# Sliding speed in rotary single-side polishing

**Student:** A wafer lies face down on a turning pad, and the head turns the wafer as well. The pad moves faster the farther a point is from the platen axis. How can every wafer point slide at the same speed?

**Lecturer:** The sliding speed is set by the difference of two velocities, and the parts that depend on position can cancel in it. The derivation rests on these premises.

1. The platen with its pad turns rigidly about a fixed vertical axis at the constant angular velocity $\Omega_p\neq 0$.
2. The head and the wafer turn together, rigidly, about a second fixed vertical axis at the constant angular velocity $\Omega_c$. The wafer is centred on this axis and has radius $R$.
3. The axes are a distance $e>0$ apart, and the pad extends under the whole wafer.
4. Both angular velocities are measured in the laboratory frame, seen from above, with counterclockwise positive.

Put the origin on the platen axis and the $x$ axis through the head axis. A wafer point at radius $r$ from the head axis and at laboratory angle $\theta$ then has the position

$$(e+r\cos\theta,\; r\sin\theta).$$

**Student:** And its velocity?

**Lecturer:** The wafer turns about the head axis, so the wafer point moves at

$$\mathbf u_w=\Omega_c r\,(-\sin\theta,\;\cos\theta).$$

The pad turns about the origin, so the pad material at the same place moves at

$$\mathbf u_p=\Omega_p\,(-r\sin\theta,\; e+r\cos\theta).$$

The sliding velocity of the wafer over the pad is the difference:

$$\mathbf v=\mathbf u_w-\mathbf u_p=\big((\Omega_p-\Omega_c)\,r\sin\theta,\;\; -\Omega_p e-(\Omega_p-\Omega_c)\,r\cos\theta\big).$$

The position on the wafer, $r$ and $\theta$, enters through the product with $\Omega_p-\Omega_c$ alone.

## Matched speeds

**Student:** So for $\Omega_c=\Omega_p$ the position drops out?

**Lecturer:** Yes. Setting $\Omega_c=\Omega_p$ gives

$$\mathbf v=(0,\,-\Omega_p e),\qquad |\mathbf v|=|\Omega_p|\,e$$

for every $r$ and $\theta$. The absolute value makes the speed positive for either sense of rotation. Matching means equal signs as well as equal magnitudes: with $\Omega_c=-\Omega_p$ the difference $\Omega_p-\Omega_c$ equals $2\Omega_p$, and the position stays in the formula.

**Student:** If the two turn together at the same rate, the wafer should be at rest relative to the pad.

**Lecturer:** Equal angular velocities remove the relative rotation. They leave a relative translation, because the two axes are different. In the pad's frame the wafer keeps its orientation while its centre runs around a circle of radius $e$. Every point of a body that translates has the same velocity, and here its magnitude is $|\Omega_p|e$. For $e=0$ this translation would vanish, and the wafer would indeed rest on the pad.

**Student:** The vector you found points along $-y$ for positive $\Omega_p$, at all times. Then the pad would rub the wafer in one direction.

**Lecturer:** The direction is fixed in the laboratory, and the wafer turns beneath that direction. Let $\psi=\Omega_c t$ be the angle of axes fixed to the wafer. The components of the same vector along these axes are

$$(-\Omega_p e\sin\psi,\;-\Omega_p e\cos\psi).$$

During one head turn $\psi$ passes through a full circle at a constant rate. The sliding direction seen by the wafer therefore takes all angles with equal weight, and the average of the vector over the turn is zero. The speed stays at $|\Omega_p|e$ throughout.

## Unequal speeds

**Student:** Suppose that the head drive runs at another rate. What is the speed then?

**Lecturer:** Square and add the two components of $\mathbf v$. With $\sin^2\theta+\cos^2\theta=1$,

$$|\mathbf v|^2=\Omega_p^2e^2+(\Omega_p-\Omega_c)^2r^2+2\,\Omega_p(\Omega_p-\Omega_c)\,e\,r\cos\theta.$$

Define two speeds that are not negative,

$$a=|\Omega_p|\,e,\qquad b=|\Omega_p-\Omega_c|\,r .$$

Then

$$|\mathbf v|=\sqrt{a^2+b^2+2s\,ab\cos\theta},$$

where $s=\pm1$ is the sign of $\Omega_p(\Omega_p-\Omega_c)$. As $\cos\theta$ runs from $-1$ to $1$, the speed covers the range from $|a-b|$ to $a+b$.

**Student:** That is a range of width $2b$ when $b<a$. The penalty should then be proportional to the mismatch.

**Lecturer:** The momentary speed does vary in proportion to $b$. The removal after many turns depends on the average over time, so that average has to be found. For $\Omega_c\neq0$ the angle of a wafer point grows as $\theta=\theta_0+\Omega_c t$. Each angle gets equal time during a head turn, and the time average becomes an average over angle:

$$\bar v=\frac1{2\pi}\int_0^{2\pi}\sqrt{a^2+b^2+2s\,ab\cos\theta}\;d\theta .$$

For $s=-1$, replace $\theta$ by $\theta+\pi$. This changes the sign of the cosine and leaves the integral over a full period as it was, so both signs give the same average, and $s=1$ can be used.

**Student:** What if the head stands still?

**Lecturer:** For $\Omega_c=0$ a wafer point keeps its angle $\theta$, and there is no turn to average over. Its speed stays at $|\Omega_p|\sqrt{e^2+r^2+2er\cos\theta}$, which is $|\Omega_p|$ times its distance from the platen axis. The integral then gives the mean over a ring of wafer points, while each point of the ring keeps its own speed. The turn average therefore needs the premise $\Omega_c\ne0$.

**Student:** Can the integral be done in closed form?

**Lecturer:** It is a complete elliptic integral. The integrand has the same value at $\theta$ and $2\pi-\theta$, so the average over half the circle is enough. Substitute $\theta=2\varphi$ and use $\cos2\varphi=1-2\sin^2\varphi$:

$$\bar v=\frac1\pi\int_0^{\pi}\sqrt{a^2+b^2+2ab\cos\theta}\;d\theta
=\frac2\pi\int_0^{\pi/2}\sqrt{(a+b)^2-4ab\sin^2\varphi}\;d\varphi .$$

Take $a+b$ out of the root. With the convention

$$E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\varphi}\;d\varphi,$$

in which the argument is the modulus $k$ and not its square, the result is

$$\boxed{\;\bar v=\frac2\pi\,(a+b)\,E(k),\qquad k^2=\frac{4ab}{(a+b)^2}\;}$$

Since $(a+b)^2-4ab=(a-b)^2\ge0$, the modulus satisfies $k^2\le1$ and the root is real. At the wafer centre $b=0$, so $k=0$, $E(0)=\pi/2$ and $\bar v=a$.

## The size of the penalty

**Student:** The cosine is positive for half the turn and negative for the other half. Why does the average not come back to $a$?

**Lecturer:** The sliding velocity is the sum of a vector of length $a$ and a vector of length $b$. Measure $\theta$ so that it is the angle between the two. The component of the sum along the first vector is $a+b\cos\theta$, and its average is $a$. The component across it is $b\sin\theta$, which makes the length of the sum larger than $a+b\cos\theta$ wherever $b\sin\theta\neq0$. Averaging the inequality gives

$$\bar v>a\qquad\text{for every } b>0 .$$

The variation along the first vector cancels over the turn, and the sideways motion adds length at every other angle than $0$ and $\pi$.

**Student:** By how much?

**Lecturer:** Let $x=b/a$ with $0<x<1$, and put $z=xe^{i\theta}$. The sum of the two vectors, divided by $a$, is the complex number $1+z$. Because $|z|<1$, the binomial series

$$(1+z)^{1/2}=\sum_{n=0}^{\infty}c_nz^n,\qquad c_n=\binom{1/2}{n},$$

converges absolutely. Its first coefficients are $c_0=1$, $c_1=\tfrac12$ and $c_2=-\tfrac18$. The length of $1+z$ is the squared length of its square root, hence

$$|1+z|=\big|(1+z)^{1/2}\big|^2=\sum_{n,m}c_nc_m\,x^{n+m}e^{i(n-m)\theta}.$$

The average of $e^{i(n-m)\theta}$ over the circle is 1 for $n=m$ and 0 otherwise. Absolute convergence allows the average to be taken term by term, so that

$$\frac{\bar v}{a}=\sum_{n=0}^\infty c_n^2x^{2n}=1+\frac{x^2}{4}+\frac{x^4}{64}+\dots$$

The fractional excess over the speed at the centre is therefore

$$\delta=\frac{\bar v}{a}-1=\frac{b^2}{4a^2}+\frac{b^4}{64a^4}+\dots$$

The leading term is quadratic in the mismatch. The term linear in $b$, which you saw in the momentary speed, has averaged out.

The plot below shows the turn average and the limits of the momentary speed, all divided by $a$, against $x=b/a$. The limits move apart in proportion to $x$, while the average leaves 1 with zero slope and rises only slowly. The leading-order curve stays close to the full average and falls visibly below it only as $x$ nears 1.

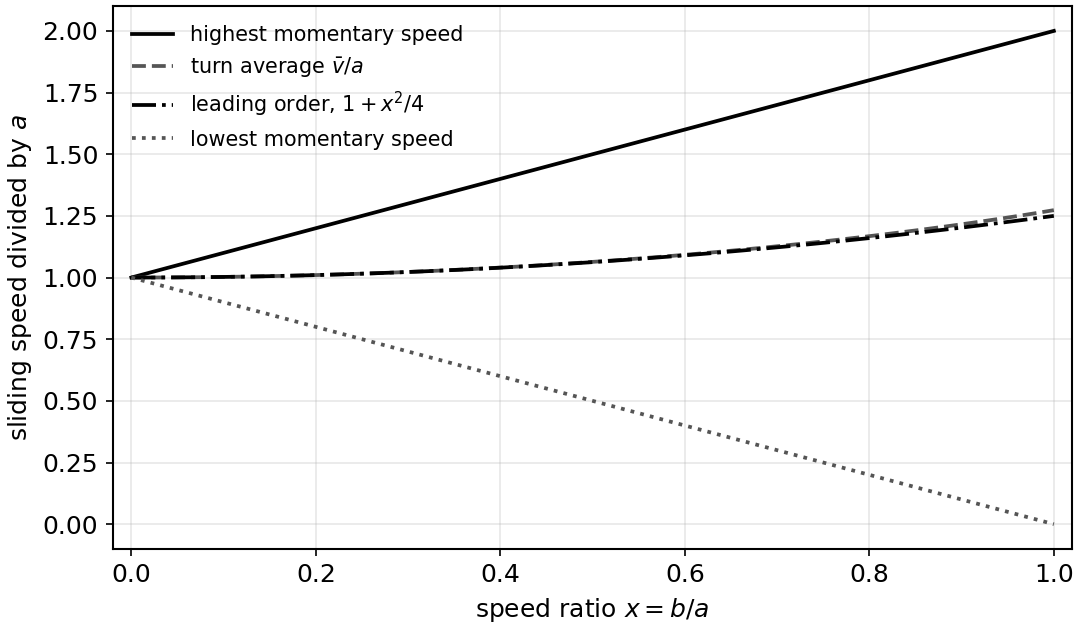

**Student:** You drop infinitely many terms if you keep $b^2/(4a^2)$. How do I know that they do not add up to something large?

**Lecturer:** They can be bounded. All terms are positive, so every partial sum lies below $\bar v/a$. Let $x$ approach 1. The closed form then tends to

$$\frac2\pi\cdot2\,E(1)=\frac4\pi,\qquad E(1)=\int_0^{\pi/2}\cos\varphi\,d\varphi=1 .$$

Every partial sum of the $c_n^2$ is thus at most $4/\pi$. The first two terms are $1$ and $\tfrac14$, so the remaining $c_n^2$ sum to at most $4/\pi-5/4$. For $n\ge2$ and $0<x<1$ we have $x^{2n}\le x^4$, and it follows that

$$\frac{x^2}{4}<\delta\le\frac{x^2}{4}+\Big(\frac4\pi-\frac54\Big)x^4 .$$

Divided by $x^2/4$, the remainder is at most $4(4/\pi-5/4)\,x^2$, which tends to zero with $x$.

## From speed to removed depth

**Student:** I measure thickness, not sliding speed. What does $\delta$ do to the wafer?

**Lecturer:** That needs one more premise, Preston's law: the removal rate is $K\,p\,|\mathbf v|$, where $p$ is the pressure. Take $K$ and $p$ to be the same at all wafer points and constant in time. After a whole number of head turns, lasting a total time $t_N$, the removed depth is

$$h(r)=K\,p\,t_N\,\bar v(r).$$

At the centre $\bar v=a$. Dividing the two depths removes $K$, $p$ and $t_N$:

$$h(r)=h(0)\,[1+\delta(r)] .$$

Each term of the series for $\delta$ grows with $r$. If $b<a$ holds up to the rim, the removal is smallest at the centre and largest at the rim, and the difference is $h(0)\,\delta(R)$. To leading order

$$\delta(R)\simeq\frac{R^2}{4e^2}\Big(1-\frac{\Omega_c}{\Omega_p}\Big)^2 .$$

A head that is too fast and a head that is too slow by the same amount give the same penalty, because $b$ contains the absolute value of the difference.

**Student:** My run may stop in the middle of a turn.

**Lecturer:** Let it last $N$ full turns and a fraction $f<1$ of another. The mean speed $w$ during the last piece and the turn average $\bar v$ both lie between $a-b$ and $a+b$, so they differ by at most $2b$. The mean over the whole run is $(N\bar v+fw)/(N+f)$. Its distance from $\bar v$ is

$$\frac{f\,|w-\bar v|}{N+f}\le\frac{2b}{N+1},$$

since $f/(N+f)$ grows with $f$ and equals $1/(N+1)$ at $f=1$. The error from the unfinished turn falls as the number of turns grows. A whole number of turns removes it.

**Student:** Can I turn this around and ask how much mismatch a given tolerance allows?

**Lecturer:** Yes, with the upper bound. For $x<1$ we have $x^4<x^2$, so the bound simplifies to $\delta<(4/\pi-1)\,x^2$. Let the allowed excess at the rim be $\delta_*<4/\pi-1$. The condition

$$\Big|1-\frac{\Omega_c}{\Omega_p}\Big|\le\frac eR\sqrt{\frac{\delta_*}{4/\pi-1}}$$

makes $x<1$ at the rim and is sufficient for $\delta(R)\le\delta_*$.

## A germanium wafer on a small polisher

**Student:** I have a germanium wafer of 100 mm diameter on a laboratory polisher. The pad radius is 150 mm and the axes are 90 mm apart. The platen makes 1.0 turns per second, and the head makes 0.7 turns per second in the same sense. What should I expect after 600 s?

**Lecturer:** The rim reaches at most 140 mm from the platen axis, so the pad extends under the whole wafer. The run contains 420 full head turns, and no unfinished turn remains. With $\Omega=2\pi$ times the turns per second, the speeds for the rim are as follows.

| Quantity | Value |
|---|---|
| $a=\lvert\Omega_p\rvert e$ | 565 mm/s |
| $b=\lvert\Omega_p-\Omega_c\rvert R$ | 94.2 mm/s |
| $b/a$ | 0.167 |
| lowest momentary speed, $a-b$ | 471 mm/s |
| highest momentary speed, $a+b$ | 660 mm/s |
| turn average, $(2/\pi)(a+b)E(k)$ | 569.4 mm/s |

The elliptic integral gives a rim excess of $\delta(R)=$ 0.6957 %. The leading term $b^2/(4a^2)$ gives 0.6944 %, and the upper bound is 0.6962 %.

**Student:** And in depth?

**Lecturer:** Assume that the run removes 10 µm at the centre, and that Preston's law holds with uniform $K$ and $p$. In this model the rim loses 69.6 nm more than the centre. The number follows from the geometry, the rotation rates and the assumed central removal; no property of germanium enters.

**Student:** What if I allow an excess of 0.1 % at the rim?

**Lecturer:** The sufficient condition is then met by a head speed that differs from the platen speed by 10.9 % of the platen speed. At equal speeds the penalty in this model is zero, and every point of the wafer slides at 565 mm/s.